\section*{Hydrogen tracer at early times: an error-function fit and its false diffusivity}

A step of tracer hydrogen that moves by release and retrapping spreads at first into an exponential tail of fixed length and growing height. An error function of free height fitted to this tail returns a diffusivity that falls as $1/t$, although every rate in the film is constant. \textbf{The attempt in Section~\ref{sec:wrong} makes this mistake, and its answer is wrong.} Its equations carry the letter W.

\section{The model film and its readings}

We treat a model of a hydrogenated amorphous silicon film, annealed at fixed temperature under strong, uniform illumination. The film is taken as infinite along the depth coordinate $x$. Its total hydrogen content is uniform, and part of the hydrogen is labelled as tracer. The concentration of bound tracer is $b(x,t)$, that of mobile tracer is $m(x,t)$, and a depth profile records the sum $C=b+m$. At $t=0$ all tracer is bound and forms a step $b_0(x)$, equal to $C_0$ for $x<0$ and to zero for $x>0$.

A bound atom is released at rate $\nu$. It then moves with diffusivity $D$ and is retrapped at rate $1/\tau$, so that its mean free time is $\tau$. We take $\nu$, $D$ and $\tau$ to be independent of position, time and tracer concentration, and define
\begin{equation}
L=\sqrt{D\tau},\qquad u=\frac{x}{L},\qquad \theta=\nu t .
\end{equation}
Light is assumed to raise $\nu$ and to leave $D$ and $\tau$ unchanged. The assumed parameters are $D=10^{5}\,\mathrm{nm^2/s}$, $\tau=4\,\mathrm{ms}$, and a release rate of $10^{-5}\,\mathrm{s^{-1}}$ under light against $10^{-7}\,\mathrm{s^{-1}}$ in the dark. They give $L=20\,\mathrm{nm}$. All numbers on this page belong to this model.

Each profile is summarised by the dose $Q$ that has crossed the interface and by its mean depth $\bar x$:
\begin{equation}
Q=\int_0^\infty C\,dx,\qquad \bar x=\frac{1}{Q}\int_0^\infty xC\,dx .
\end{equation}
The readings for three illuminated anneals and one dark control are computed from Eq.~\eqref{eq:readings}, derived below.

\begin{center}
\begin{tabular}{lccc}
\hline
Anneal & $t$ (s) & $Q/C_0$ (nm) & $\bar x$ (nm)\\
\hline
light & $300$ & $0.0300$ & $20.01$\\
light & $1000$ & $0.0998$ & $20.05$\\
light & $3000$ & $0.298$ & $20.15$\\
dark & $1000$ & $0.00100$ & $20.00$\\
\hline
\end{tabular}
\end{center}

\section{The wrong attempt}\label{sec:wrong}

\textbf{The argument of this section is wrong.} It supposes that the total tracer concentration obeys Fick's law with some diffusivity $D_{\mathrm{app}}$, so that the step spreads into a complementary error function:
\begin{equation}
\frac{\partial C}{\partial t}=D_{\mathrm{app}}\frac{\partial^2C}{\partial x^2},
\qquad C=A\,\mathrm{erfc}\frac{x}{w},\qquad w=2\sqrt{D_{\mathrm{app}}t}.
\tag{W1}\label{eq:W1}
\end{equation}
It treats the height $A$ as a free scale factor and fits $A$ and $w$ on $x>0$ by matching the dose and the mean depth. The fitted curve has area $Aw/\sqrt{\pi}$ and first moment $Aw^2/4$, so
\begin{equation}
w=\frac{4\bar x}{\sqrt{\pi}},\qquad A=\frac{\pi Q}{4\bar x},\qquad
D_{\mathrm{app}}=\frac{4\bar x^2}{\pi t}.
\tag{W2}\label{eq:W2}
\end{equation}
The readings then give these fit parameters.

\begin{center}
\begin{tabular}{lcccc}
\hline
Anneal & $t$ (s) & $w$ (nm) & $A/(C_0/2)$ & $D_{\mathrm{app}}$ (nm$^2$/s), wrong\\
\hline
light & $300$ & $45.2$ & $0.00235$ & $1.70$\\
light & $1000$ & $45.2$ & $0.00781$ & $0.512$\\
light & $3000$ & $45.5$ & $0.0232$ & $0.172$\\
dark & $1000$ & $45.1$ & $7.85 \times 10^{-5}$ & $0.509$\\
\hline
\end{tabular}
\end{center}

A power law through the first and last illuminated points, and a comparison of light with dark at equal time, yield
\begin{equation}
D_{\mathrm{app}}\propto t^{-\alpha},\quad \alpha=0.994,\qquad
\frac{D_{\mathrm{app}}^{\mathrm{light}}}{D_{\mathrm{app}}^{\mathrm{dark}}}=1.005.
\tag{W3}\label{eq:W3}
\end{equation}
The attempt reports that hydrogen slows down during the anneal and that illumination changes its diffusivity by less than one percent. \textbf{Both conclusions are false.}

\section{The symptom}

The fitted height contradicts the equation that was fitted. Allow Fick's law an arbitrary time-dependent diffusivity $D_F(t)$. Using $\int_0^t D_F\,dt'$ as the time variable reduces it to the constant-coefficient equation, whose solution for our step is
\begin{equation}
C=\frac{C_0}{2}\,\mathrm{erfc}\frac{x}{w},\qquad
w^2=4\int_0^t D_F\,dt',\qquad Q=\frac{C_0w}{2\sqrt{\pi}} .
\label{eq:fick}
\end{equation}
Whatever $D_F(t)$ is, Fick's law therefore requires $A/(C_0/2)=1$. The fits give values from $0.00235$ to $0.0232$ under light, growing nearly in proportion to $t$.

Equation~\eqref{eq:fick} also makes the dose proportional to the width, a test that needs no knowledge of $C_0$. Between the first and last illuminated anneals the dose grows by a factor of $9.93$, while the width grows by $0.67$ percent. At equal time the illuminated film has passed $99.8$ times the dose of the dark one, at nearly the same width. No choice of $D_F(t)$ reproduces these readings.

\section{The faulty line}

The fault is Eq.~\eqref{eq:W1}; the algebra after it is correct. The premises of the model give
\begin{equation}
\frac{\partial b}{\partial t}=-\nu b+\frac{m}{\tau},\qquad
\frac{\partial m}{\partial t}=D\frac{\partial^2m}{\partial x^2}+\nu b-\frac{m}{\tau},
\label{eq:model}
\end{equation}
and their sum is
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2m}{\partial x^2}.
\label{eq:sum}
\end{equation}
The flux follows the gradient of the mobile tracer. If release and retrapping balanced at each point, $\nu b=m/\tau$, the mobile fraction $m/C$ would be uniform and Eq.~\eqref{eq:sum} would become Fick's law for $C$, with the constant diffusivity
\begin{equation}
D_{\mathrm{eff}}=\frac{\nu\tau}{1+\nu\tau}\,D\simeq\nu L^2\qquad(\nu\tau\ll1).
\label{eq:Deff}
\end{equation}
Equation~\eqref{eq:W1} takes such a uniform mobile fraction for granted. But a fraction $e^{-\theta}$ of the tracer has not yet been released at all, and this is $97.0$ percent after the longest illuminated anneal. These atoms still form a sharp step. Freeing the height $A$ let the fit hide that step.

\section{The mended derivation}

\subsection{The early-time profile}

Take $\nu t\ll1$ and $t\gg\tau$. To first order in $\nu$, the release term $\nu b$ in Eq.~\eqref{eq:model} equals $\nu b_0$. A Fourier component of $m$ with wave number $k$ then relaxes at the rate $1/\tau+Dk^2$, which is at least $1/\tau$. For $t\gg\tau$ the mobile tracer is thus stationary:
\begin{equation}
L^2\frac{d^2m}{dx^2}-m=-\nu\tau\,b_0(x).
\end{equation}
The bounded solution with continuous value and slope at $x=0$ is
\begin{equation}
m=\nu\tau C_0
\begin{cases}
1-\frac{1}{2}\,e^{x/L}, & x<0,\\
\frac{1}{2}\,e^{-x/L}, & x>0.
\end{cases}
\label{eq:mobile}
\end{equation}
For $x>0$, Eq.~\eqref{eq:sum} now reads $\partial C/\partial t=Dm/L^2=m/\tau$. The right side is constant in time, and integration gives
\begin{equation}
\boxed{C(x,t)=\frac{C_0\nu t}{2}\,e^{-x/L}}\qquad(x>0,\ \ \tau\ll t\ll1/\nu).
\label{eq:result}
\end{equation}
A plot of $\ln C$ against $x$ is a straight line of slope $-1/L$, which moves upward with time without turning. The length of the tail is set by a single flight between release and retrapping, and its height counts the flights that have taken place. In the tail the mobile fraction is $m/C=\tau/t$, whereas deep in the source it is $\nu\tau$. The two differ by the factor $1/\theta$, so the uniformity needed for Eq.~\eqref{eq:W1} is absent.

\subsection{Range of validity}

Let a tilde denote the Laplace transform in time, with variable $s$. The first of Eqs.~\eqref{eq:model} gives $\tilde b=(b_0+\tilde m/\tau)/(s+\nu)$, and the second becomes
\begin{equation}
\frac{d^2\tilde m}{dx^2}-q^2\tilde m=-\frac{\nu b_0}{D(s+\nu)},\qquad
q^2=\frac{s\,[1+\tau(s+\nu)]}{L^2(s+\nu)} .
\end{equation}
Matching at $x=0$ as before gives $\tilde m=\nu C_0e^{-qx}/[2Dq^2(s+\nu)]$ for $x>0$, with $\mathrm{Re}\,q>0$. There Eq.~\eqref{eq:sum} reads $s\tilde C=Dq^2\tilde m$, so
\begin{equation}
\tilde C=\frac{\nu C_0}{2}\,\frac{e^{-qx}}{s(s+\nu)}.
\label{eq:laplace}
\end{equation}
The window $\tau\ll t\ll1/\nu$ corresponds to $\nu\ll s\ll1/\tau$, where $qL\simeq1+(s\tau-\nu/s)/2$. Expanding Eq.~\eqref{eq:laplace} to first order in $\nu/s$ and $s\tau$ and inverting term by term, we find
\begin{equation}
C\simeq\frac{C_0\theta}{2}\,e^{-u}\left[1+\frac{(u-2)\theta}{4}-\frac{u\tau}{2t}\right].
\label{eq:corr}
\end{equation}
Equation~\eqref{eq:result} therefore holds at depths for which $u\theta\ll1$ and $u\tau\ll t$ as well. At $u=5$ the first correction is $2.2$ percent for the longest illuminated anneal, and the second has the relative size $3.3 \times 10^{-5}$ for the shortest.

In the opposite limit $s\ll\nu$, Eq.~\eqref{eq:laplace} tends to $(C_0/2)\exp(-x\sqrt{s/D_{\mathrm{eff}}})/s$. This is the transform of $(C_0/2)\,\mathrm{erfc}[x/(2\sqrt{D_{\mathrm{eff}}t})]$, so the error function is the profile for $\nu t\gg1$.

\subsection{Dose and mean depth}

Integrating Eq.~\eqref{eq:laplace} over $x>0$ with weight $x$ replaces $e^{-qx}$ by $1/q^2$. The result is $(C_0D_{\mathrm{eff}}/2)/[s^2(1+st_r)]$, where $t_r=\tau/(1+\nu\tau)$, and its inverse is
\begin{equation}
Q\bar x=\frac{C_0D_{\mathrm{eff}}}{2}\left[t-t_r\left(1-e^{-t/t_r}\right)\right].
\label{eq:moment}
\end{equation}
For $t\gg\tau$ the first moment thus grows linearly, with the same constant $D_{\mathrm{eff}}$ in the exponential and error-function regimes.

From here on we take the limit $\tau\to0$ at fixed $L$; in our anneals $\tau/t$ is at most $1.3 \times 10^{-5}$ and $\nu\tau$ at most $4.0 \times 10^{-8}$. Integration without the weight replaces $e^{-qx}$ by $1/q$ and gives $\tilde Q=(\nu C_0L/2)/[s\sqrt{s(s+\nu)}]$. The inverse of $1/\sqrt{s(s+\nu)}$ is $e^{-\theta/2}I_0(\theta/2)$, with $I_n$ the modified Bessel functions, and the factor $1/s$ integrates it over time. Together with Eq.~\eqref{eq:moment} this yields
\begin{equation}
Q=\frac{C_0L\theta}{2}\,G,\qquad \bar x=\frac{L}{G},\qquad
G(\theta)=e^{-\theta/2}\left[I_0\!\left(\frac{\theta}{2}\right)+I_1\!\left(\frac{\theta}{2}\right)\right].
\label{eq:readings}
\end{equation}
For small $\theta$, $G\simeq1-\theta/4$, and for large $\theta$, $G\simeq2/\sqrt{\pi\theta}$.

\section{The size of the error}

Inserting Eq.~\eqref{eq:readings} into Eq.~\eqref{eq:W2} gives
\begin{equation}
\frac{D_{\mathrm{app}}}{D_{\mathrm{eff}}}=\left(\frac{A}{C_0/2}\right)^{-1}=\frac{4}{\pi\theta G^2}
\simeq\frac{4}{\pi\nu t}\qquad(\text{last form for }\theta\ll1).
\label{eq:error}
\end{equation}
The diffusivity is too large by the same factor by which the fitted height is too small. At early times $D_{\mathrm{app}}\simeq4L^2/(\pi t)$, a fixed squared length divided by the anneal time. This explains the exponent near 1 in Eq.~\eqref{eq:W3}. It also explains the missing effect of light, because $\nu$ has dropped out.

The apparent diffusivity $D_{\mathrm{app}}$ of Eq.~\eqref{eq:error} is plotted against anneal time for the release rates under light and in the dark, with $L=20\,\mathrm{nm}$ in both cases. At early times the two curves merge into the line $4L^2/(\pi t)$, and the three illuminated anneals lie in this range. Each curve levels off at its own $D_{\mathrm{eff}}$ only for $t\gg1/\nu$, so the fit shows the true factor of 100 between light and dark only after far longer anneals.

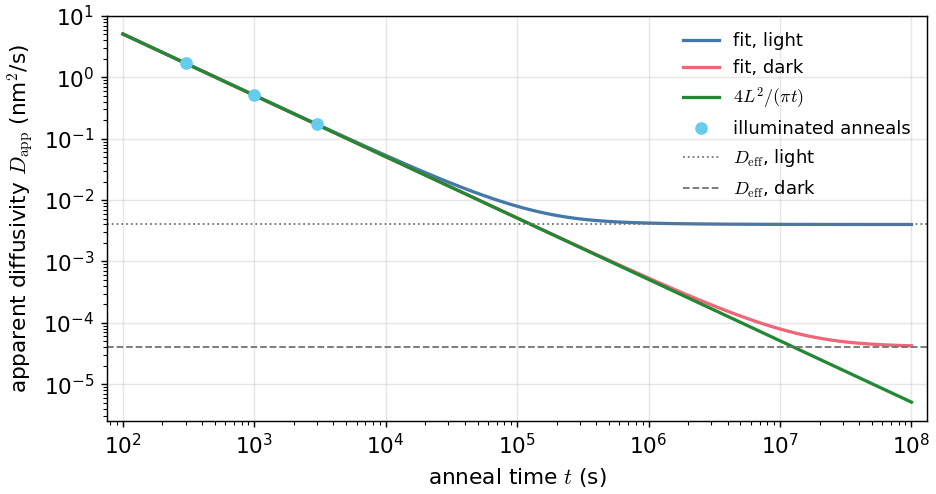

\begin{center}
\begin{tabular}{lcccc}
\hline
Anneal & $t$ (s) & $\theta$ & $D_{\mathrm{eff}}$ (nm$^2$/s) & $D_{\mathrm{app}}/D_{\mathrm{eff}}$\\
\hline
light & $300$ & $0.0030$ & $0.00400$ & $425$\\
light & $1000$ & $0.010$ & $0.00400$ & $128$\\
light & $3000$ & $0.030$ & $0.00400$ & $43.1$\\
dark & $1000$ & $1.0 \times 10^{-4}$ & $4.00 \times 10^{-5}$ & $1.27 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:error}, the overestimate comes down to $10$ percent at $\theta=5.85$. Even with the enhanced release this takes $5.85 \times 10^{5}\,\mathrm{s}$, or $195$ times the longest anneal.

Pinning the height at $A=C_0/2$ and matching the dose does not mend the fit. Equation~\eqref{eq:fick} then gives the apparent diffusivity $\pi Q^2/(C_0^2t)=(\pi\theta G^2/4)D_{\mathrm{eff}}$. This is too small by the factor of Eq.~\eqref{eq:error}, and at early times it rises in proportion to $t$.

The correct reading of an early-time profile follows from Eqs.~\eqref{eq:result} and \eqref{eq:moment}:
\begin{equation}
L\simeq\bar x,\qquad \nu\simeq\frac{2Q}{C_0\bar x\,t},\qquad
D_{\mathrm{eff}}=\frac{2Q\bar x}{C_0t}.
\end{equation}
For the illuminated anneal of $1000\,\mathrm{s}$ these give $L\simeq20.05\,\mathrm{nm}$ and $\nu\simeq9.95 \times 10^{-6}\,\mathrm{s^{-1}}$, both within one percent of the model's values. The last formula returns $D_{\mathrm{eff}}=0.00400\,\mathrm{nm^2/s}$ for all three illuminated anneals and $4.00 \times 10^{-5}\,\mathrm{nm^2/s}$ for the dark control. The diffusivity of the model film is constant in time, and illumination raises it by a factor of $100$.